Why does the phase of a Slater determinant's expectation value give the polarisation?

QUESTION

I have N non-interacting electrons on a ring of length L, in a single Slater determinant. The coordinate x is not single-valued on the ring, so I cannot take the expectation value of Σ xₙ. I was told to take the expectation value of the product ∏ₙ exp(2πi xₙ/L) instead. For filled bands it is said to turn into a product of overlaps between neighbouring Bloch states, with the polarisation in its phase and a localisation length in its modulus.

How does each of these steps follow, including the signs? And what comes out for a dimerised polyacetylene chain?

ANSWER

The route has five steps: a determinant formula for any product operator, its factorisation for filled bands, the phase, the modulus, and then the chain.

Premises and conventions

• The electrons are non-interacting and occupy orthonormal spin-orbitals φ₁ … φ_N. The electron charge is −e, with e > 0.
• The ring has M cells of length a, so L = Ma. The Hamiltonian is lattice-periodic and couples points over distances shorter than L/2.
• n_b bands are completely filled and separated from the empty ones by a gap at every k. Each spin direction counts as a band of its own.
• The positive charges are fixed points with charge numbers Z_I at R_I. They add up to n_b per cell, so the ring is neutral.
• Write δ = 2π/L for the spacing of the allowed k, G = 2π/a for the reciprocal lattice vector, and w(x) = exp(iδx). Since w(x + L) = w(x), this function is single-valued on the ring.

1. The determinant formula

Let w be any bounded one-body operator, and let W = w(1) w(2) … w(N) be the product of its copies, one per electron. The state is

Φ = (N!)^(−1/2) Σ_P sgn(P) ∏ₙ φ_P(n)(n),

where P runs over all permutations of 1 … N. With the matrix S_ij = ⟨φ_i|w|φ_j⟩, the expectation value is a double sum:

⟨Φ|W|Φ⟩ = (1/N!) Σ_P Σ_Q sgn(P) sgn(Q) ∏ₙ S_P(n),Q(n).

Put m = P(n) and R = QP⁻¹. The product becomes ∏ₘ S_m,R(m), because its factors are merely reordered, and sgn(P) sgn(Q) = sgn(R). For fixed P, R runs over all permutations when Q does. The summand no longer depends on P, so the sum over P gives N! and cancels the prefactor:

⟨Φ|W|Φ⟩ = Σ_R sgn(R) ∏ₘ S_m,R(m) = det S.     (1)

For N bosons in N different orthonormal orbitals the same lines hold without the sgn factors, and the result is the permanent of S.

2. Filled bands: the determinant factorises

The occupied orbitals are Bloch functions

φ_nk(x) = M^(−1/2) exp(ikx) u_n(k,x),

with u_n(k,x) periodic in x with period a and normalised over one cell. I use the convention u_n(k+G,x) = exp(−iGx) u_n(k,x), which makes φ_n,k+G the same function as φ_nk.

Insert w(x) = exp(iδx) and split the integral over the ring into cells j = 0 … M−1:

⟨φ_mk'|w|φ_nk⟩ = (1/M) Σ_j exp[i(k+δ−k')ja] ∫_cell exp[i(k+δ−k')x] u_m(k',x)* u_n(k,x) dx.

The sum over j equals M if k' = k+δ up to a multiple of G, and it is zero otherwise. So w moves each electron one step up in k, and the surviving elements form an n_b × n_b block for each k:

F_mn(k) = ⟨u_m(k+δ)|u_n(k)⟩.

The later k stands in the bra. Exchanging bra and ket would conjugate det F(k) and reverse the sign of the electronic contribution to the polarisation.

S therefore consists of M blocks placed cyclically, each taking block column k to block row k+δ. To make it block diagonal, one block of n_b columns has to pass (M−1)n_b other columns. This gives the sign (−1)^(n_b²(M−1)) = (−1)^(n_b(M−1)), and hence

z ≡ ⟨∏ₙ exp(2πi xₙ/L)⟩ = (−1)^(n_b(M−1)) ∏_k det F(k).     (2)

The product does not depend on the choice of basis within the filled bands. If u(k) is replaced by u(k)V(k) with a unitary matrix V(k), then det F(k) acquires the factor det V(k+δ)* · det V(k), and these factors cancel around the closed loop of k.

The filling matters here. If a single band is filled only up to some k, then w takes the topmost electron into an empty orbital. One column of S vanishes, and z = 0.

3. The phase: polarisation

The dipole moment of the ring is D = e(Σ_I Z_I R_I − Σₙ xₙ), and the polarisation of a one-dimensional system is P = D/L, which has the unit of a charge. Carrying one electron once around the ring changes D by −eL and P by −e. P is thus defined modulo e, and the single-valued quantity is exp(−2πiD/(eL)). Define

Z = ⟨exp(−2πiD/(eL))⟩ = z · exp(−iδ Σ_I Z_I R_I),     P = −(e/2π) arg Z   (mod e).     (3)

Let X_c = Σ Z_I R_I be the sum over the cell j = 0. Cell j contributes X_c + n_b ja, and Σ_j j = M(M−1)/2, so

δ Σ_I Z_I R_I = 2πX_c/a + π n_b(M−1).

The second term gives a factor (−1)^(n_b(M−1)), which cancels the sign in (2). For even and odd M alike,

Z = exp(−2πiX_c/a) ∏_k det F(k).     (4)

Now let M grow, so that δ → 0. I need a basis u_n(k) that is smooth in k and obeys the convention for k+G. The gap makes the projector on the filled bands smooth. Parallel transport then gives a smooth basis that returns after one period up to a constant unitary matrix exp(iΛ), and multiplying it by exp(−iΛk/G) removes the mismatch. In such a basis define the Hermitian matrix

A_mn(k) = i⟨u_m|∂_k u_n⟩.

Differentiating ⟨u_m|u_n⟩ = δ_mn gives ⟨∂_k u_m|u_n⟩ = −⟨u_m|∂_k u_n⟩ = iA_mn. Hence F = 1 + iδA + O(δ²), and since ln det F = tr ln F,

ln det F(k) = iδ tr A(k) + O(δ²).     (5)

Summed over the M = G/δ values of k, the first term becomes an integral. The real part of the remainder is worked out in section 4; the whole remainder sums to O(δ). The phase of ∏ det F therefore tends to the Berry phase

γ = ∮ tr A dk,     and     P = eX_c/a − eγ/(2π)   (mod e).     (6)

Does this P agree with the current that flows when the chain is changed? Let the lattice-periodic Hamiltonian depend on time while the positive charges stay fixed. The cell-periodic functions obey iħ ∂_t u_n = h(k,t) u_n, with h = exp(−ikx) H exp(ikx). Then

∂_t A_nn = i⟨∂_t u_n|∂_k u_n⟩ + i⟨u_n|∂_k ∂_t u_n⟩
= −(1/ħ)⟨u_n|h|∂_k u_n⟩ + (1/ħ)⟨u_n|∂_k(h u_n)⟩
= (1/ħ)⟨u_n|(∂_k h)|u_n⟩.

Because ∂_k h = exp(−ikx) i[H,x] exp(ikx), the last line is the expectation value of the velocity (i/ħ)[H,x]. Within the commutator only the short displacement between coupled points enters, so it is well defined on the ring. For large M the electric current, averaged over the ring, is

J = −(e/L) Σ_nk ⟨velocity⟩ = −(e/2π) ∮ Σₙ ∂_t A_nn dk = −(e/2π) dγ/dt = dP/dt.

The change of P is thus the time integral of the current averaged over the ring.

4. The modulus: localisation length

If Σ xₙ had a Gaussian distribution of variance Nλ² on an unrolled line, the modulus of ⟨exp(iδ Σ xₙ)⟩ would be exp(−δ²Nλ²/2). This motivates the definition

λ² = −lim (L/2π)² ln|z|² / N     for N → ∞ at fixed N/L.     (7)

For the real part of ln det F the second order is needed. From tr ln F,

second-order term = (δ²/2) [ Σₙ ⟨∂_k² u_n|u_n⟩ + tr A² ].

Differentiating ⟨u_n|u_n⟩ = 1 twice gives Re⟨∂_k² u_n|u_n⟩ = −⟨∂_k u_n|∂_k u_n⟩. The first-order term is imaginary, so

ln|det F(k)| = −(δ²/2) g(k) + O(δ³),     g(k) = Σₙ ⟨∂_k u_n|∂_k u_n⟩ − tr A².

Since tr A² = Σ_mn |⟨u_m|∂_k u_n⟩|², g measures the part of ∂_k u_n that lies outside the filled bands. Summing over k gives ln|z|² = −δ ∮ g dk + O(δ²). With N = n_b L/a and δ = 2π/L, definition (7) becomes

λ² = (a/(2π n_b)) ∮ g(k) dk.     (8)

This is finite for a gapped chain. The partly filled band of section 2 has z = 0, so its ring has no finite λ.

5. The dimerised polyacetylene chain

Model. Each CH unit is a site with one π orbital, one π electron and a fixed point charge +e. The coordinate x is the projection on the chain axis, and it is diagonal in the site basis. A cell holds site A at −d/2 and site B at +d/2. The hopping amplitude is −t₁ within the cell and −t₂ between cells, with t₁ > t₂ > 0. To obtain a polarisation other than zero, I impose a site energy +Δ on A and −Δ on B.

All material parameters are assumed: t₁ = 2.8 eV, t₂ = 2.2 eV, Δ = 0.5 eV, a = 2.5 Å and d = 1.2 Å. The results are those of this model. The ring has M = 120 cells.

With y = ka, the Hamiltonian acting on the pair (u_A, u_B) has the diagonal elements Δ and −Δ and the off-diagonal element h_AB = −s exp(iθ), where

s exp(iθ) = exp(iyd/a) [t₁ + t₂ exp(−iy)],     s² = t₁² + t₂² + 2t₁t₂ cos y.

Its energies are ±E with E = √(Δ² + s²). Set cos β = Δ/E and sin β = s/E. The filled state is

u_A = sin(β/2) exp(iθ/2),     u_B = cos(β/2) exp(−iθ/2).

For t₁ > t₂ the bracket does not wind around zero. When y grows by 2π, θ grows by 2πd/a, and u_A and u_B acquire the factors exp(±iπd/a). These equal exp(−iGx) at x = ∓d/2, as the convention requires.

A prime now denotes d/dy. Differentiation gives, for each spin,

γ = ∫ (Δ/2E) θ' dy,     λ² = (a²/2π) ∫ ¼ (β'² + θ'² sin²β) dy,     (9)

with both integrals from 0 to 2π and

θ' = d/a − (t₁t₂ cos y + t₂²)/s²,     β' = −Δ t₁t₂ sin y/(sE²).

Both spins have the same γ, and X_c = −d/2 + d/2 = 0. Equation (6) then reads

P = −eγ/π   (mod e).

The second spin doubles both ln|z|² and N, so λ is unchanged.

The sign can be checked at t₂ = 0. There E is constant and θ' = d/a, so γ = πΔd/(aE) and P = −eΔd/(aE). For Δ > 0 the electrons prefer B, on the positive side, and the dipole points towards negative x.

Result. I evaluated the overlap product (4) on the finite ring and the integrals (9) for the infinite chain:

Quantity | ring, from (4) and (7) | infinite chain, from (9)
P/e (mod 1) | −0.2223 | −0.2223
λ in Å | 1.113 | 1.113

On the ring, the determinant of both spins together has modulus |z| = 0.9369. The two columns agree within one per cent. On the branch shown, the infinite chain has a dipole moment per cell of Pa = −0.556 e·Å.

Without the imposed site energies, Δ = 0 gives γ = 0 and therefore P = 0 (mod e). Then β' = 0 and sin β = 1. Expanding θ' in powers of t₂/t₁,

θ' = d/a + Σ_(n≥1) (−t₂/t₁)ⁿ cos(ny),

and averaging its square over a period gives the closed form

λ² = d²/4 + a²t₂² / [8(t₁² − t₂²)].

For the same chain this is λ = 1.273 Å, longer than with the site energies imposed. As t₂ approaches t₁ the gap 2(t₁ − t₂) closes and λ diverges. As t₂ → 0, λ tends to d/2, the spread of an electron shared equally between the two sites of one bond.

Without the site energies λ rises steeply as t₂ approaches t₁, whereas with Δ = 0.5 eV it grows only moderately. The figure shows both cases for the infinite chain as functions of t₂, with t₁ = 2.8 eV, a = 2.5 Å and d = 1.2 Å held fixed. At small t₂ the two curves lie close together, near the horizontal line at d/2.

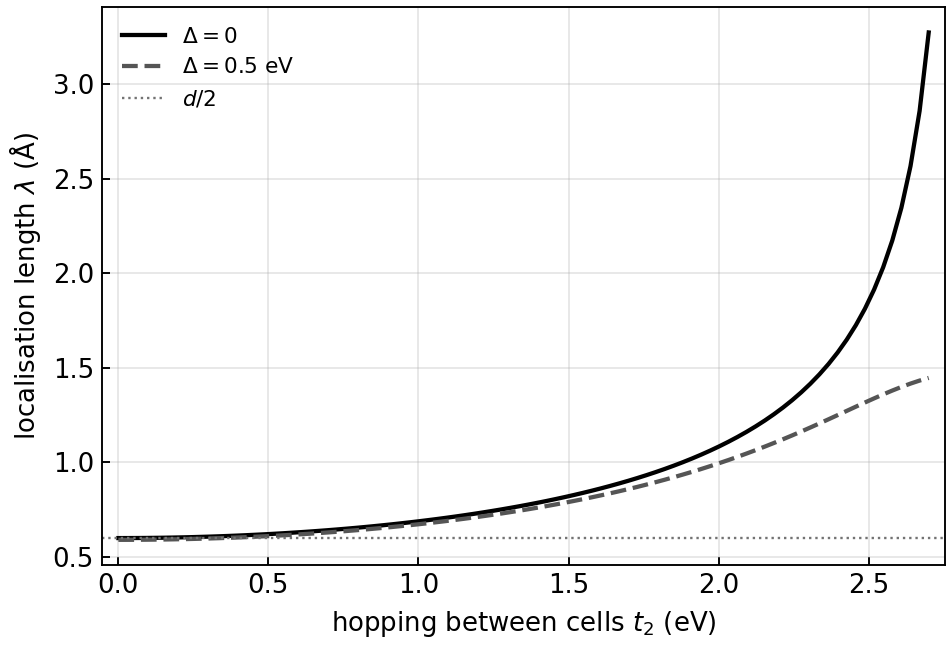

